Determinant energies by inspection: spin integration, closed shells and Li 1s²2s

1. Premises and notation

I want the energy of a single Slater determinant in a form that I can read off from a list of the occupied orbitals and their spins. I use atomic units, with lengths in bohr and energies in hartree. The indices k, l, m label electrons, i, j label spin orbitals, and a star means complex conjugation. I work from four premises.

(P1) There are N nonrelativistic electrons in the field of fixed nuclei, with Hamiltonian

H = Σ_k h(k) + Σ_(k<l) 1/r_kl,   h = −½∇² + v(r).   (1)

Here v is the potential energy of an electron in the nuclear field and r_kl is the distance between electrons k and l. H contains no spin operator. I leave the constant repulsion between nuclei out of the energy.

(P2) An electron has coordinates q = (r, ω), where the spin variable ω takes two values. The symbol ∫dq means integration over r and summation over ω. The spin functions α and β are orthonormal: ⟨α|α⟩ = ⟨β|β⟩ = 1 and ⟨α|β⟩ = 0.

(P3) The N occupied spin orbitals are orthonormal, and each is a spatial function times one of the two spin functions:

χ_i(q) = φ_i(r) σ_i(ω),   σ_i = α or β,   ⟨χ_i|χ_j⟩ = δ_ij.   (2)

Since ⟨χ_i|χ_j⟩ = ⟨φ_i|φ_j⟩⟨σ_i|σ_j⟩, the spatial functions of two electrons of equal spin must be orthogonal. Those of two electrons of opposite spin may overlap or coincide. I take orbitals for which all the integrals below converge.

(P4) The state is the determinant

Ψ = (N!)^(−1/2) Σ_P sgn(P) Π_P,   Π_P = χ_P(1)(q₁) χ_P(2)(q₂) … χ_P(N)(q_N).   (3)

The sum runs over the N! permutations P, and sgn(P) is +1 for an even and −1 for an odd permutation. I write Π for the product that belongs to the identity, in which electron k occupies spin orbital k.

2. Removing one permutation sum

An expectation value in Ψ contains two permutation sums, one from the bra and one from the ket. Let O be an operator that is unchanged when the electrons are relabelled. The unit operator and each of the two sums in (1) are of this kind. Because Ψ is antisymmetric, OΨ is antisymmetric too. Expanding the bra gives

⟨Ψ|O|Ψ⟩ = (N!)^(−1/2) Σ_P sgn(P) ⟨Π_P|OΨ⟩.

In the term P, I rename each integration variable q_k as q_P(k). This turns Π_P into Π and multiplies OΨ by sgn(P). The two signs multiply to +1, so all N! terms equal ⟨Π|OΨ⟩. Their number cancels the two normalization factors, and expanding the ket leaves

⟨Ψ|O|Ψ⟩ = Σ_P sgn(P) ⟨Π|O|Π_P⟩.   (4)

For O = 1, the term P is a product of overlaps ⟨χ_m|χ_P(m)⟩, one for each electron. By (2) it vanishes unless P(m) = m for every m. Hence ⟨Ψ|Ψ⟩ = 1, and the energy is E = ⟨Ψ|H|Ψ⟩.

3. The energy in spin orbitals

I put the one-electron sum into (4) and look at the term h(k). Each electron m other than k contributes an overlap, which forces P(m) = m. A permutation that fixes N − 1 labels fixes the last one as well, so P is the identity. Summing over k, I get

⟨Ψ| Σ_k h(k) |Ψ⟩ = Σ_i ⟨χ_i|h|χ_i⟩.   (5)

For the repulsion I define the two-electron integral with the first orbital on each side of the bar belonging to the first electron:

⟨ij|i′j′⟩ = ∫∫ χ_i*(q) χ_j*(q′) χ_i′(q) χ_j′(q′) / |r − r′| dq dq′.   (6)

In the term 1/r_kl, the overlaps force P(m) = m for every m other than k and l. Two permutations meet this condition. The identity has sign +1 and gives ⟨kl|kl⟩. The transposition of k and l has sign −1 and gives ⟨kl|lk⟩. Since electron k occupies spin orbital k in Π, the sum over pairs of electrons becomes a sum over pairs of occupied spin orbitals. Together with (5),

E = Σ_i ⟨χ_i|h|χ_i⟩ + Σ_(i<j) [⟨ij|ij⟩ − ⟨ij|ji⟩].   (7)

4. Spin integration

Now I use the product form in (2). Neither h nor 1/|r − r′| acts on ω, so every integral in (7) factors into a spatial integral and spin overlaps. In the one-electron term the spin factor is ⟨σ_i|σ_i⟩ = 1, which leaves

⟨χ_i|h|χ_i⟩ = h_ii = ∫ φ_i*(r) h φ_i(r) d³r.   (8)

For the two-electron terms I define the Coulomb integral J and the exchange integral K over spatial functions:

J_ij = ∫∫ |φ_i(r)|² |φ_j(r′)|² / |r − r′| d³r d³r′,   (9)

K_ij = ∫∫ φ_i*(r) φ_j(r) φ_j*(r′) φ_i(r′) / |r − r′| d³r d³r′.   (10)

Interchanging r and r′ shows that J_ij = J_ji and K_ij = K_ji.

In ⟨ij|ij⟩ the first electron has spin function σ_i in both bra and ket, and the second has σ_j in both. Therefore

⟨ij|ij⟩ = J_ij ⟨σ_i|σ_i⟩⟨σ_j|σ_j⟩ = J_ij

for either relative orientation of the spins. In ⟨ij|ji⟩ each electron has σ_i on one side and σ_j on the other, so

⟨ij|ji⟩ = K_ij ⟨σ_i|σ_j⟩⟨σ_j|σ_i⟩ = s_ij K_ij.

Here s_ij = 1 if the two spin functions are the same, which I call parallel spins, and s_ij = 0 if they differ. Substitution in (7) gives

E = Σ_i h_ii + Σ_(i<j) J_ij − Σ_(i<j) s_ij K_ij.   (11)

This is the rule for reading off an energy:

• Each electron contributes the h_ii of its orbital.
• Each pair of electrons contributes +J_ij.
• Each pair with parallel spins contributes a further −K_ij.

With N_α electrons of spin α and N_β of spin β, there are N(N − 1)/2 Coulomb terms and N_α(N_α − 1)/2 + N_β(N_β − 1)/2 exchange terms. The rule holds under (P1) to (P4). I have not required the orbitals to make E stationary, so it applies to any trial orbitals that satisfy (P3).

5. Signs and self-interaction

To find the sign of K_ij, I set f(r) = φ_j*(r) φ_i(r). Then (10) is the double integral of f*(r) f(r′)/|r − r′|. Let F(p) = ∫ f(r) e^(−ip·r) d³r be the Fourier transform of f, with the i in the exponent the imaginary unit. The transform of 1/r is 4π/p², and the convolution theorem with Parseval's theorem gives

K_ij = (1/(2π²)) ∫ |F(p)|²/p² d³p ≥ 0.   (12)

For an upper bound I consider

½ ∫∫ |φ_i(r)φ_j(r′) − φ_j(r)φ_i(r′)|² / |r − r′| d³r d³r′ = J_ij − K_ij.   (13)

The equality follows on expanding the square: the two squared terms each give J_ij, and the two cross terms each give −K_ij. The integrand is nonnegative, so 0 ≤ K_ij ≤ J_ij. For two electrons in fixed orthogonal spatial orbitals, the determinant with parallel spins therefore lies K_ij below the one with opposite spins, and its net repulsion is still nonnegative.

Setting j = i in (9) and (10) makes the two integrands identical, so

J_ii = K_ii.   (14)

Since s_ii = 1, the combination J_ii − s_ii K_ii is zero. I can add these diagonal terms to (11) without changing E, and use the symmetry of J and K to let both indices run freely:

E = Σ_i h_ii + ½ Σ_i Σ_j J_ij − ½ Σ_i Σ_j s_ij K_ij.   (15)

By (9), the first double sum with its factor ½ is the classical electrostatic energy of the density Σ_i |φ_i|². It contains ½J_ii for each electron, the repulsion of that electron's charge cloud with itself. The diagonal term −½K_ii of the second double sum cancels this self-interaction, orbital by orbital.

6. Closed shells

I now take M orthonormal spatial orbitals ψ_a, each occupied once with α and once with β, so that N = 2M. From here on the indices a, b label these spatial orbitals, and h_aa, J_ab and K_ab are the integrals (8) to (10) formed with them.

I count the terms of (11). Each orbital holds two electrons and gives 2h_aa. These two electrons form one pair of opposite spins, which gives J_aa and no exchange term. Two different orbitals a < b give four pairs, with spins αα, αβ, βα and ββ. All four contribute J_ab, and the two parallel ones contribute −K_ab as well. The closed-shell energy is

E_c = 2 Σ_a h_aa + Σ_a J_aa + Σ_(a<b) (4J_ab − 2K_ab).   (16)

By symmetry, the last sum equals the sum of 2J_ab − K_ab over all ordered pairs with a ≠ b. By (14), J_aa = 2J_aa − K_aa, which is the missing diagonal term of that same expression. Hence

E_c = 2 Σ_a h_aa + Σ_a Σ_b (2J_ab − K_ab),   (17)

with a and b each running from 1 to M. In the diagonal term, −K_aa removes the self-interaction of the two electrons, ½J_aa each. The J_aa that remains is their repulsion with each other.

Next I add one electron in a normalized orbital ψ_t orthogonal to all the ψ_a, keeping those fixed. It forms two new pairs with each filled orbital, and one of the two is parallel whichever spin it has. So

E = E_c + h_tt + Σ_a (2J_at − K_at).   (18)

7. The lithium determinant

For Li 1s²2s I call the 1s orbital ψ₁ and the 2s orbital ψ₂, and occupy ψ₁α, ψ₁β and ψ₂α in that order. There are three pairs. The pair (1sα, 1sβ) gives J₁₁, the pair (1sβ, 2sα) gives J₁₂, and the parallel pair (1sα, 2sα) gives J₁₂ − K₁₂. By inspection,

E = 2h₁₁ + h₂₂ + J₁₁ + 2J₁₂ − K₁₂,   (19)

which is also (18) with M = 1.

I check this by expanding the determinant along the column that holds ψ₁β. With the normalized spatial function

Φ(k,l;m) = 2^(−1/2) [ψ₁(r_k)ψ₂(r_l) − ψ₂(r_k)ψ₁(r_l)] ψ₁(r_m),

and with spin products written in the order of electrons 1, 2, 3, the expansion is

Ψ = 3^(−1/2) [−Φ(2,3;1) βαα + Φ(1,3;2) αβα − Φ(1,2;3) ααβ].

The three spin products are orthonormal and H does not act on them, so the cross terms vanish. The three diagonal terms differ by a relabelling of electrons and are equal. Thus E is the expectation value of H in Φ(1,3;2).

In that function electron 2 occupies ψ₁, while electrons 1 and 3 each have the density ½(|ψ₁|² + |ψ₂|²) and the one-electron energy ½(h₁₁ + h₂₂). The one-electron terms add up to 2h₁₁ + h₂₂. By (13) the pair (1,3) gives J₁₂ − K₁₂. The pairs (1,2) and (2,3) each give ½(J₁₁ + J₁₂). The total is (19) again.

8. The integrals for hydrogenic orbitals

For one nucleus of charge Z the potential is v = −Z/r. As a model I assume hydrogenic 1s and 2s orbitals with a common exponent ζ > 0, so the energies that follow belong to this model. With x = ζr and n = 1, 2, I write

ψ_n = (ζ³/(4π))^(1/2) u_n(x)/x,

u₁ = 2x e^(−x),   u₂ = x(2 − x) e^(−x/2)/√8.   (20)

After integration over angles, ψ_a ψ_b d³r becomes u_a u_b dx. Integrals over x run from 0 to ∞, and I evaluate them with ∫ x^ν e^(−λx) dx = ν!/λ^(ν+1), valid for λ > 0 and whole ν ≥ 0. First I confirm (P3):

∫u₁² dx = 4 · 2/8 = 1,

∫u₂² dx = (8 − 24 + 24)/8 = 1,

∫u₁u₂ dx = (1/√2) ∫ (2x² − x³) e^(−3x/2) dx = (1/√2)(32/27 − 32/27) = 0.

Differentiating (20) twice shows that −½u_n″ − u_n/x = −u_n/(2n²). The means of 1/x are ∫u₁²/x dx = 1 and ∫u₂²/x dx = (4 − 8 + 6)/8 = 1/4, that is, 1/n². Multiplying the differential equation by u_n and integrating gives the kinetic energy ζ²[1/n² − 1/(2n²)] = ζ²/(2n²). The nuclear attraction is −Zζ/n². Therefore

h₁₁ = ζ²/2 − Zζ,   h₂₂ = ζ²/8 − Zζ/4.   (21)

All the orbital products are spherical, so in (9) and (10) I can replace 1/|r − r′| by its average over the cosine μ of the angle between the two position vectors. For radii r and r′, with μ running from −1 to 1,

½ ∫ (r² + r′² − 2rr′μ)^(−1/2) dμ = [(r + r′) − |r − r′|]/(2rr′) = 1/max(r, r′).

The potential of the distribution ψ_a ψ_b is then ζV_ab(x), where

V_ab(x) = (1/x) ∫₀^x u_a(y)u_b(y) dy + ∫ₓ^∞ u_a(y)u_b(y)/y dy.   (22)

For the 1s density, integration by parts gives [1 − (1 + 2x + 2x²)e^(−2x)]/x for the first term and (1 + 2x)e^(−2x) for the second. Their sum is

V₁₁ = 1/x − (1 + 1/x) e^(−2x).

The two Coulomb integrals are the energies of the 1s and 2s densities in this potential:

J₁₁ = ζ ∫u₁² V₁₁ dx = ζ[1 − 4 ∫(x + x²) e^(−4x) dx] = ζ(1 − 3/8) = 5ζ/8,   (23)

J₁₂ = ζ ∫u₂² V₁₁ dx = ζ[1/4 − (1/8) ∫(4x − 3x³ + x⁴) e^(−3x) dx]
= ζ[1/4 − (1/8)(4/9 − 2/9 + 8/81)] = 17ζ/81.   (24)

For exchange I need the potential of u₁u₂ = x²(2 − x)e^(−3x/2)/√2. The first term of (22) is (2x²/3)e^(−3x/2)/√2, and the second is (−2x²/3 + 4x/9 + 8/27)e^(−3x/2)/√2. The terms in x² cancel, leaving

V₁₂ = (4/27)(2 + 3x) e^(−3x/2)/√2.

Then

K₁₂ = ζ ∫u₁u₂ V₁₂ dx = (2ζ/27) ∫(4x² + 4x³ − 3x⁴) e^(−3x) dx
= (2ζ/27)(8/27 + 8/27 − 8/27) = 16ζ/729.   (25)

This is positive and smaller than J₁₂, in agreement with (12) and (13).

Inserting (21) and (23) to (25) in (19), I obtain

E(ζ) = (9/8)ζ² − (9/4)Zζ + Cζ,   C = 5/8 + 34/81 − 16/729 = 1.02281.   (26)

Completing the square gives

E(ζ) = (9/8)(ζ − ζ₀)² − (9/8)ζ₀²,   ζ₀ = Z − 4C/9.   (27)

The minimum lies at ζ₀, which is smaller than Z because the repulsion coefficient C is positive.

9. Numerical illustration

For lithium Z = 3. I evaluate (19) term by term, first for the assumed exponent ζ = 3 of the bare nucleus and then for the minimizing exponent ζ₀ = 2.5454. The entries are in hartree.

Term | Origin | ζ = Z | ζ = ζ₀
2h₁₁ | two 1s electrons | -9.0000 | -8.7934
h₂₂ | one 2s electron | -1.1250 | -1.0992
J₁₁ | the 1s–1s pair | 1.8750 | 1.5909
2J₁₂ | two 1s–2s pairs | 1.2593 | 1.0684
−K₁₂ | the parallel pair | -0.0658 | -0.0559
E | sum | -7.0566 | -7.2891

Changing the exponent from Z to ζ₀ lowers the energy by (9/8)(Z − ζ₀)² = 0.2325 hartree. Since Ψ is normalized and antisymmetric, the variational principle makes each total an upper bound on the three-electron ground-state energy of the Hamiltonian (1) with this nuclear charge. The lower of the two bounds is -7.2891 hartree, or −198.3 eV. At that exponent the three Coulomb terms contribute 72.4 eV, and the exchange term of the one parallel pair, 1sα with 2sα, takes away 1.52 eV.

The minimum of the parabola E(ζ), plotted from (26) for Z = 3, lies at ζ₀ = 2.5454, to the left of the bare-nucleus exponent ζ = Z. The upper curve is the same sum without the exchange term. The gap between the curves is K₁₂, which grows in proportion to ζ and is 0.0559 hartree at ζ₀.

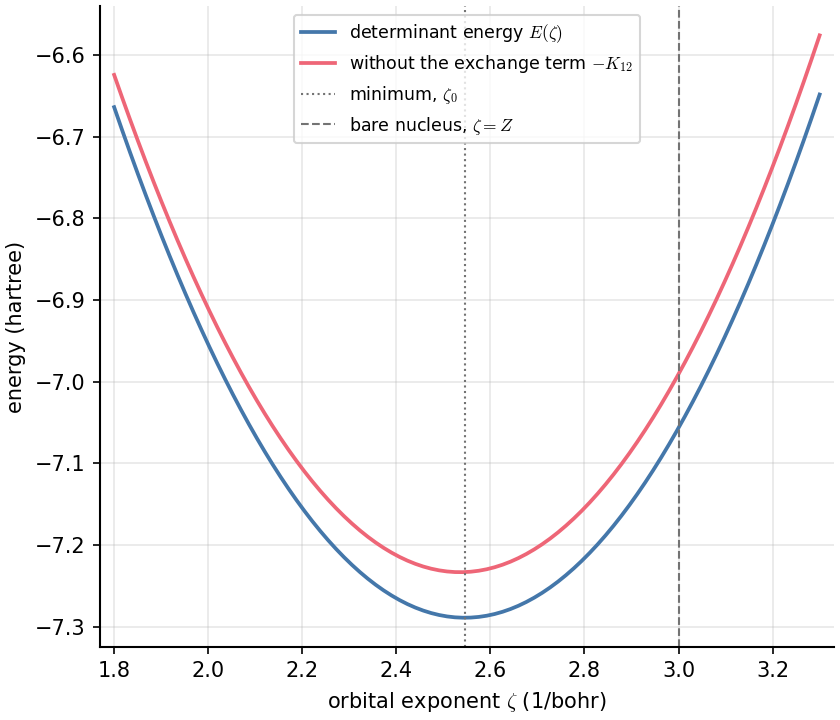

